# How low must the energy of He ions be to avoid displacing Ge atoms, and how does the limit scale?

I want to use He ions for the removal step of an atomic layer etch of germanium. I have read that an ion of mass $m$ cannot displace a lattice atom of mass $M$ and displacement energy $E_d$ in one binary collision if its impact energy is below $E_d(m+M)^2/(4mM)$. Where does this come from, what are its limiting forms, and does it survive electronic excitation and lattice vibration?

## Answer

The bound holds for an atom at rest and a collision that releases no energy. Energy loss raises the threshold, while energy release and motion of the atom lower it.

### Premises and dimensions

Take one nonrelativistic collision between an ion of impact energy $E$ and an atom that is free during the collision. The atom counts as displaced if it leaves with kinetic energy $W\ge E_d$, in any direction. The threshold $E_{\rm th}$ is the lowest $E$ at which energy and momentum conservation permit this.

Let $K$ be the atom's initial kinetic energy and $Q$ the kinetic energy converted into electronic energy (negative for a release). Two masses and three energies form three independent ratios, so

$$E_{\rm th}=E_d\,F(\mu,q,\kappa),\qquad \mu=\frac mM,\quad q=\frac Q{E_d},\quad \kappa=\frac K{E_d}.$$

I switch on $q$ and $\kappa$ one at a time. The numbers use $m$ = 4.003 amu, $M$ = 72.63 amu and an assumed $E_d$ = 15 eV, so the thresholds are the model's.

### The ceiling

An atom at rest receives momentum $\mathbf P$ at an angle $\theta$ to the ion's momentum $\mathbf p$. Energy conservation reads $E=|\mathbf p-\mathbf P|^2/2m+W+Q$. Inserting $p^2=2mE$ and $P^2=2MW$, isolating the cosine and squaring gives

$$E\cos^2\theta=fW\left(1+\frac{Q}{q_*W}\right)^2,\qquad f=\frac{(1+\mu)^2}{4\mu},\quad q_*=\frac{1+\mu}{\mu}.\tag{1}$$

For $Q=0$ this implies $W\le E/f$, so displacement is impossible below

$$\boxed{E_0=fE_d=E_d\,\frac{(m+M)^2}{4mM}}$$

### Mass ratio

Since $f=1+(1-\mu)^2/4\mu$ is unchanged by $\mu\to1/\mu$, light and heavy ions mirror each other about the minimum at equal masses:

| Regime | $E_0/E_d$ |
|---|---|
| $\mu\ll1$ | $(1+2\mu+\dots)/4\mu$ |
| $\mu\approx1$ | $1+(\mu-1)^2/4+\dots$ |
| $\mu\gg1$ | $(\mu/4)(1+2/\mu+\dots)$ |

The crossovers, where the mismatch term equals 1 and $f=2$, lie at $\mu=3\mp2\sqrt2$, that is 0.172 and 5.83.

He on Ge is on the light side, with $\mu$ = 0.0551 and $f$ = 5.05. The leading term gives 68.0 eV, the first correction brings it to 75.5 eV, and the full value is **75.7 eV**.

Suppose that freeing a modified surface atom of the same mass needs a recoil energy $U<E_d$. One elastic collision can supply $U$ but not $E_d$ when $fU\le E<fE_d$. The width of this window scales as $f$, while the ratio of its edges is independent of the masses. For an assumed $U$ = 3 eV it runs from 15.1 to 75.7 eV.

How do the ceiling and the window below it move with the mass ratio? The plot shows $E_0=fE_d$ with its two-term light-ion and heavy-ion forms, and the lower edge $fU$, at fixed $E_d$ = 15 eV and $U$ = 3 eV. Both edges are lowest at equal masses and keep a constant separation on the logarithmic axis, with He on Ge on the light-ion branch, where they rise nearly as $1/\mu$ with decreasing ion mass.

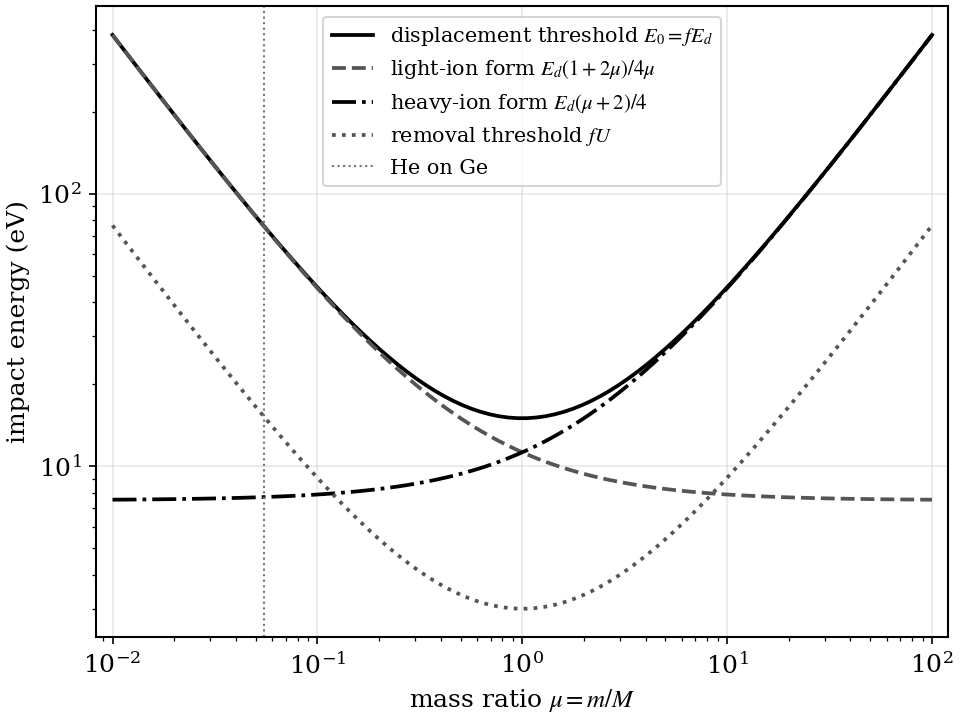

### Electronic energy

The right side of (1) has its minimum at $W=|Q|/q_*$. Minimising it over $W\ge E_d$, with $\cos^2\theta=1$, therefore gives

$$E_{\rm th}=\begin{cases}0,&q\le-q_*,\\ E_0\,(1+q/q_*)^2,&|q|\le q_*,\\ (1+\mu)Q,&q\ge q_*.\end{cases}$$

For small $|q|$ the relative correction is $2q/q_*$, which tends to $2\mu q$ for light ions. The crossover is at $|Q|=q_*E_d$, here 287 eV. A larger loss displaces the atom as soon as the excitation is energetically possible, and a larger release can displace it at vanishing impact energy.

### Motion of the atom

In an elastic collision with impulse along the unit vector $\mathbf n$, the atom's transverse velocity is unchanged. With ion velocity $\mathbf v$ and atom velocity $\mathbf V$, the conservation laws give

$$V_n'=\frac{2mv_n+(M-m)V_n}{m+M}.$$

Writing $\gamma=1/f$ and $K_n=MV_n^2/2$,

$$W\le K-K_n+\left(\sqrt{\gamma E}+\sqrt{(1-\gamma)K_n}\right)^2,$$

with equality for $\mathbf v$ along $\mathbf n$ and the favourable sign of $V_n$. The right side rises with $K_n$ up to $K_n=(1-\gamma)E/\gamma$, where it equals $K+E$. Setting its maximum over $K_n\le K$ equal to $E_d$ gives

$$E_{\rm th}=\begin{cases}E_0\left[1-\sqrt{(1-\gamma)\kappa}\right]^2,&\kappa\le1-\gamma,\\ E_d\,(1-\kappa),&1-\gamma\le\kappa<1.\end{cases}$$

The leading relative correction, $-2\sqrt{(1-\gamma)\kappa}$, is of square-root order. Beyond the crossover, here $\kappa$ = 0.802, the ion at threshold hands over all its energy.

For $K$, take the mean of a harmonic Debye model at temperature $T$. It has three modes per atom, with weight $3x^2dx$ in $x=\hbar\omega/k_B\Theta$, each with kinetic energy $(\hbar\omega/4)\coth(\hbar\omega/2k_BT)$:

$$K=\frac94k_B\Theta\int_0^1x^3\coth\frac{x\Theta}{2T}\,dx.$$

Using $\coth y=1+2/(e^{2y}-1)$ at low temperature and $\coth y\simeq1/y+y/3$ at high temperature,

$$K\simeq\begin{cases}\dfrac9{16}k_B\Theta\left[1+\dfrac{8\pi^4}{15}\dfrac{T^4}{\Theta^4}\right],&T\ll\Theta,\\[2ex] \dfrac32k_BT\left[1+\dfrac{\Theta^2}{20T^2}\right],&T\gg\Theta.\end{cases}$$

The leading terms cross at $T=3\Theta/8$, or 140 K for germanium's Debye temperature $\Theta$ = 373 K (compiled value, Råsander 2015). For small $\kappa$, the threshold shift saturates well below this temperature and grows as $\sqrt T$ well above it.

### Thresholds for He on Ge

| Case | $E_{\rm th}$ (eV) |
|---|---|
| Elastic, atom at rest | 75.7 |
| Assumed loss of 20 eV, atom at rest | 86.7 |
| Assumed release of 20 eV, atom at rest | 65.6 |
| Elastic, $T\to0$, $K$ = 18.1 meV | 71.1 |
| Elastic, $T$ = 300 K, $K$ = 41.7 meV | 68.8 |

Vibration at 300 K lowers the model's threshold by 9.2%, and cooling recovers less than half of that. The last two rows refer to an atom with the mean kinetic energy, and a faster atom has a lower threshold still.